\section{The detuning window of Pauli spin blockade in a five-line model}

Two holes share a left and a right dot, and $(n_L,n_R)$ counts the holes in each. A charge sensor tells $(1,1)$ from $(0,2)$. Pauli spin blockade turns this charge reading into a spin reading: in a certain range of detuning a singlet moves to $(0,2)$ and a triplet stays in $(1,1)$. In the limit of weak tunnelling this range is
\begin{equation}
0<\varepsilon<E_{ST},
\label{eq:window}
\end{equation}
where $E_{ST}>0$ is the singlet--triplet splitting of $(0,2)$ at zero magnetic field. A model with three orbitals gives both edges in closed form, together with the part of the window that survives at finite tunnelling.

\subsection{Model and conventions}

The system is a model germanium hole double dot. Energies are hole energies, so a hole relaxes towards lower values. Each orbital holds a Kramers doublet, described as a pseudospin $1/2$ and called spin below. The premises are these.
\begin{itemize}
\item The left dot has one orbital $L$ with energy $E_L$. The right dot has a ground orbital $R_0$ with energy $0$ and an excited orbital $R_1$ with energy $\Delta>0$.
\item Tunnelling conserves spin. Its real, positive amplitudes are $t_0$ between $L$ and $R_0$, and $t_1$ between $L$ and $R_1$.
\item The interaction depends on charge alone: $V$ for one hole in each dot, $U$ for two holes in the right dot.
\item After the detuning is set, the charge relaxes to the lowest state of its spin sector, and the sensor reads it before the spin flips.
\end{itemize}

Four orbital pair states are kept. Singlets have a symmetric orbital part and triplets an antisymmetric one:
\begin{align}
|S_{11}\rangle&=\frac{|L R_0\rangle+|R_0 L\rangle}{\sqrt2}, &
|S_{02}\rangle&=|R_0R_0\rangle,\\
|T_{11}\rangle&=\frac{|L R_0\rangle-|R_0 L\rangle}{\sqrt2}, &
|T_{02}\rangle&=\frac{|R_1R_0\rangle-|R_0R_1\rangle}{\sqrt2}.
\end{align}
With one spin state for each singlet and three for each triplet, the model has eight states. The Pauli principle enters through $|T_{02}\rangle$: an antisymmetric orbital state cannot place both holes in $R_0$, so one hole must occupy $R_1$.

The detuning is the energy of $S_{11}$ minus that of $S_{02}$, without tunnelling:
\begin{equation}
\varepsilon=(E_L+V)-U .
\end{equation}
Positive $\varepsilon$ thus favours $(0,2)$. The triplet $T_{02}$ has energy $\Delta+U$, which exceeds the energy $U$ of $S_{02}$ by
\begin{equation}
E_{ST}=\Delta .
\end{equation}
The splitting is orbital-limited: it equals the orbital spacing, because the interaction energy is the same in both $(0,2)$ states.

\subsection{Two matrices of size two}

The energy $E_L+V$, common to $S_{11}$ and $T_{11}$, is taken as zero. In the singlet sector, either of the two terms of $S_{11}$ can reach $|R_0R_0\rangle$ by one tunnelling step. Each contributes $t_0/\sqrt2$, and the sum is $\sqrt2\,t_0$. In the triplet sector each term of $T_{11}$ reaches one term of $T_{02}$ with the same sign, and the two contributions $t_1/2$ add up to $t_1$. Hence
\begin{equation}
H_S=\begin{pmatrix}0&\sqrt2\,t_0\\ \sqrt2\,t_0&-\varepsilon\end{pmatrix},
\qquad
H_T=\begin{pmatrix}0&t_1\\ t_1&\Delta-\varepsilon\end{pmatrix},
\label{eq:blocks}
\end{equation}
with $(1,1)$ first and $(0,2)$ second.

Both matrices have the form
\begin{equation}
H=\begin{pmatrix}0&a\\ a&-y\end{pmatrix},
\end{equation}
where $y$ is the detuning measured from the crossing of the two charge states. For the singlet $y=\varepsilon$ and $a=a_S=\sqrt2\,t_0$. For the triplet $y=\varepsilon-\Delta$ and $a=a_T=t_1$. The lower eigenvalue is
\begin{equation}
E_-=-\frac y2-\frac12\sqrt{y^2+4a^2}.
\end{equation}
Since $\partial H/\partial y$ is minus the projector on $(0,2)$, the Hellmann--Feynman theorem gives the probability of finding $(0,2)$ in the lower state:
\begin{equation}
P(y,a)=-\frac{\partial E_-}{\partial y}
=\frac12\left(1+\frac{y}{\sqrt{y^2+4a^2}}\right).
\label{eq:P}
\end{equation}
The sensor therefore sees $P_S=P(\varepsilon,a_S)$ for a singlet and $P_T=P(\varepsilon-\Delta,a_T)$ for a triplet. The readout contrast is $C=P_S-P_T$.

\subsection{The window}

Let both amplitudes tend to zero at fixed $\varepsilon$. By \eqref{eq:P}, $P$ tends to $0$ for $y<0$ and to $1$ for $y>0$, while $P=1/2$ at $y=0$. There are three open ranges:
\begin{itemize}
\item For $\varepsilon<0$ both spin states stay in $(1,1)$, and $C\to0$.
\item For $0<\varepsilon<\Delta$ the singlet transfers, the triplet stays, and $C\to1$.
\item For $\varepsilon>\Delta$ both spin states transfer, and $C\to0$.
\end{itemize}
At the two edges $C\to1/2$. Full discrimination thus occurs precisely in the open interval \eqref{eq:window}, with $E_{ST}=\Delta$.

Finite tunnelling leaves two features of this result intact. First, the half-transfer points are $\varepsilon=0$ for the singlet and $\varepsilon=\Delta$ for the triplet at any nonzero $t_0$ and $t_1$, since $P=1/2$ requires $y=0$. Second, the area under the contrast is fixed:
\begin{equation}
\int_{-\infty}^{\infty}C\,d\varepsilon
=\frac12\left[\sqrt{\varepsilon^2+4a_S^2}-\sqrt{(\varepsilon-\Delta)^2+4a_T^2}\,\right]_{-\infty}^{\infty}
=\frac{\Delta}{2}+\frac{\Delta}{2}=\Delta .
\label{eq:area}
\end{equation}
Tunnelling rounds the edges but preserves the area.

The singlet and triplet curves rise in rounded steps that pass one half exactly at $\varepsilon=0$ and $\varepsilon=\Delta$. They show $P_S$ and $P_T$ against the detuning for assumed amplitudes $t_0/\Delta$ = 0.05 and $t_1/\Delta$ = 0.075, chosen large enough to make the rounding visible. Between the two steps the singlet is mostly in $(0,2)$ and the triplet mostly in $(1,1)$.

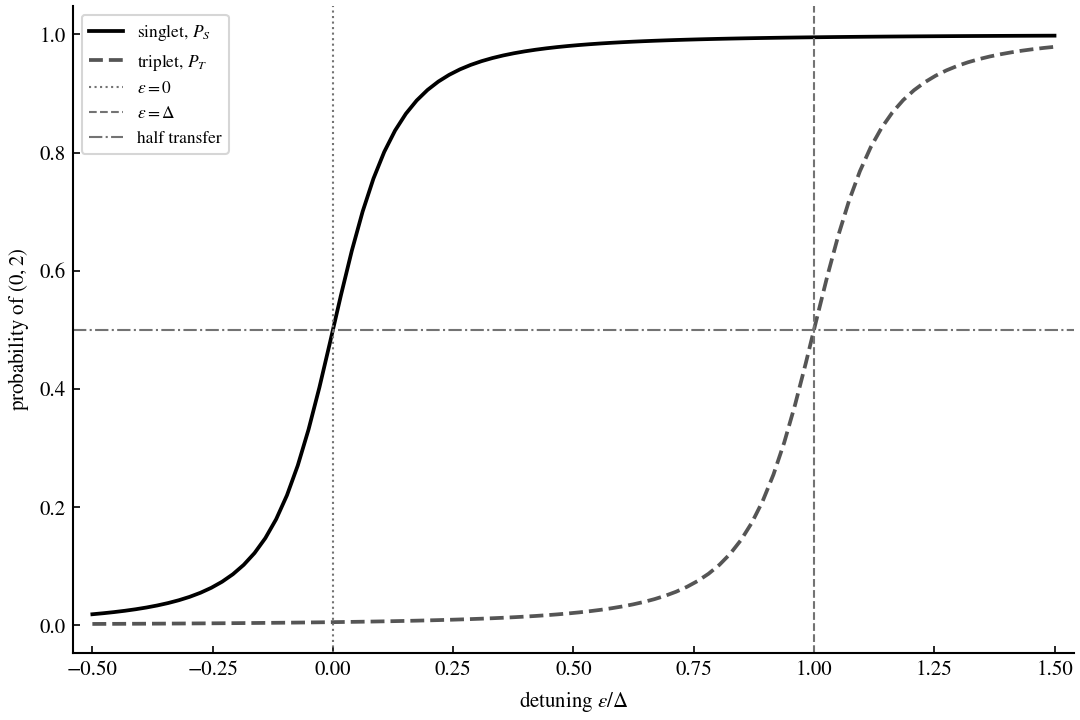

\subsection{Numbers}

Take an assumed orbital spacing $\Delta$ of 1 meV and assumed amplitudes $t_0$ of 0.01 meV and $t_1$ of 0.015 meV. The results belong to this model dot. The last column is the weak-tunnelling limit.

\begin{center}
\begin{tabular}{ccccc}
\hline
$\varepsilon/\Delta$ & $P_S$ & $P_T$ & $C$ & $C$ for $t_0,t_1\to0$\\
\hline
$-1/2$ & 0.0008 & 0.0001 & 0.0007 & $0$\\
$0$ & 0.5000 & 0.0002 & 0.4998 & $1/2$\\
$1/2$ & 0.9992 & 0.0009 & 0.9983 & $1$\\
$1$ & 0.9998 & 0.5000 & 0.4998 & $1/2$\\
$3/2$ & 0.9999 & 0.9991 & 0.0008 & $0$\\
\hline
\end{tabular}
\end{center}

\subsection{How much of the window is usable}

Suppose that each charge outcome may be wrong with probability at most $\eta$, where $0<\eta<1/2$. The singlet must satisfy $P_S\ge1-\eta$. At equality,
\begin{equation}
\frac{\varepsilon}{\sqrt{\varepsilon^2+4a_S^2}}=1-2\eta .
\end{equation}
Squaring and collecting $\varepsilon^2$ gives $4\eta(1-\eta)\,\varepsilon^2=4a_S^2(1-2\eta)^2$. The positive root is the lower limit of the usable range. The condition $P_T\le\eta$ gives the upper limit in the same way, so that
\begin{equation}
\kappa\sqrt2\,t_0\;\le\;\varepsilon\;\le\;\Delta-\kappa\,t_1,
\qquad
\kappa=\frac{1-2\eta}{\sqrt{\eta(1-\eta)}} .
\label{eq:usable}
\end{equation}
The usable width is
\begin{equation}
W=\Delta-\kappa\left(\sqrt2\,t_0+t_1\right).
\label{eq:width}
\end{equation}
A range of nonzero width exists when $\kappa(\sqrt2\,t_0+t_1)<\Delta$. As both amplitudes tend to zero, $W$ tends to $\Delta$ for every fixed $\eta$. This is the quantitative meaning of weak tunnelling here.

For $\eta$ = 0.01 the factor $\kappa$ is 9.85. The usable range runs from 0.139 meV to 0.852 meV, a width of 0.713 meV. With both amplitudes reduced tenfold, the width becomes 0.971 meV.

The same formula sets a tunnelling budget. Let $t_0=t_1=t$, and require that a fraction $f$ of the window remain usable. Then
\begin{equation}
t\le\frac{(1-f)\,\Delta}{(1+\sqrt2)\,\kappa}.
\end{equation}
For $f$ = 0.9 and the same $\eta$, the largest amplitude is 0.00421 meV.

\subsection{A uniform magnetic field}

Let a field $B$ point along a common principal axis of the $g$-tensors. A spin in orbital $j$ has Zeeman energy $\pm g_j\mu_BB/2$. Orbital effects of the field are left out at first.

If all three orbitals have the same factor $g$, the Zeeman term is $g\mu_BB$ times the total spin projection $m$. Singlets do not shift. The triplets $T_{11}$ and $T_{02}$ with the same $m$ both shift by $m\,g\mu_BB$. The shift cancels from their difference, and the triplet threshold remains $\varepsilon=\Delta$ for $m=-1,0,1$.

The level ladder of $(0,2)$ alone would suggest another answer. For $g>0$ its lowest triplet has $m=-1$ and lies $\Delta-g\mu_BB$ above the singlet. With an assumed $g$ of 0.3 and a field of 1 T, that gap is 0.9826 meV. The transfer threshold is still 1 meV, because the initial $(1,1)$ triplet has moved down by the same Zeeman energy.

Equal $g$-factors are an essential premise. For the fully polarised triplets, $m=\pm1$, the Zeeman energies are $m(g_L+g_{R0})\mu_BB/2$ in $(1,1)$ and $m(g_{R0}+g_{R1})\mu_BB/2$ in $(0,2)$. The contribution of $R_0$ cancels, and the threshold becomes
\begin{equation}
\varepsilon_m=\Delta+\frac{m}{2}\,(g_{R1}-g_L)\,\mu_BB,
\qquad m=\pm1 .
\label{eq:gshift}
\end{equation}
Keep $g_L$ at 0.3 and let $R_1$ have an assumed factor of 0.5. At the same field the thresholds are then 1.0058 meV for $m=1$ and 0.9942 meV for $m=-1$.

A difference between $g_L$ and $g_{R0}$ acts on the unpolarised triplet. The states with spin up in $L$ and down in $R_0$, and the reverse, have Zeeman energies $\pm(g_L-g_{R0})\mu_BB/2$. Their difference and sum, each divided by $\sqrt2$, are the singlet and the $m=0$ triplet, so
\begin{equation}
\langle T_{11},m=0|H_Z|S_{11}\rangle=\frac12(g_L-g_{R0})\mu_BB .
\label{eq:mix}
\end{equation}
This element connects the $m=0$ triplet to $S_{11}$, and tunnelling connects $S_{11}$ to $S_{02}$. The total spin is then no longer conserved, and the $m=0$ triplet has a path to $(0,2)$ inside the window.

Now let the orbital effects of the field change only the level energies. For equal $g$-factors, measure $\varepsilon$ from the singlet crossing at the field in use. The upper edge is then $\Delta(B)$, the orbital spacing at that field without Zeeman terms.

\subsection{Comparison with the general statement}

The argument extends to a dot with any finite number of $(0,2)$ levels and any interaction that conserves spin. Let the lowest $(1,1)$ singlet and triplet be degenerate without tunnelling, and take their energy as zero. The lowest $(0,2)$ singlet has energy $-\varepsilon$, which defines $\varepsilon$, and the lowest $(0,2)$ triplet has energy $E_{ST}-\varepsilon$. All other levels of a sector lie at or above the lowest one of the same charge configuration.

Now scale every tunnelling amplitude by a factor $\lambda\to0$ at a fixed detuning away from both crossings. In each spin sector the two charge configurations have different lowest energies. A finite gap therefore separates the ground level from the other configuration, whose admixture has a probability of order $\lambda^2$. The singlet ends in $(0,2)$ if $\varepsilon>0$, the triplet if $\varepsilon>E_{ST}$. The window is again \eqref{eq:window}.

The eight-state model reproduces each part of this statement. Its lower edge is the crossing of the singlets, its upper edge the crossing of the triplets, and the distance between them is $E_{ST}$. Orbital limitation fixes the value $E_{ST}=\Delta$. If the interaction energy of the $(0,2)$ triplet is $U_T$ instead of $U$, the same matrices apply with $\Delta$ replaced by
\begin{equation}
E_{ST}=\Delta+U_T-U ,
\end{equation}
provided that this value is positive. The half-transfer points, the area rule \eqref{eq:area} and the usable width \eqref{eq:width} then hold with $E_{ST}$ in place of $\Delta$.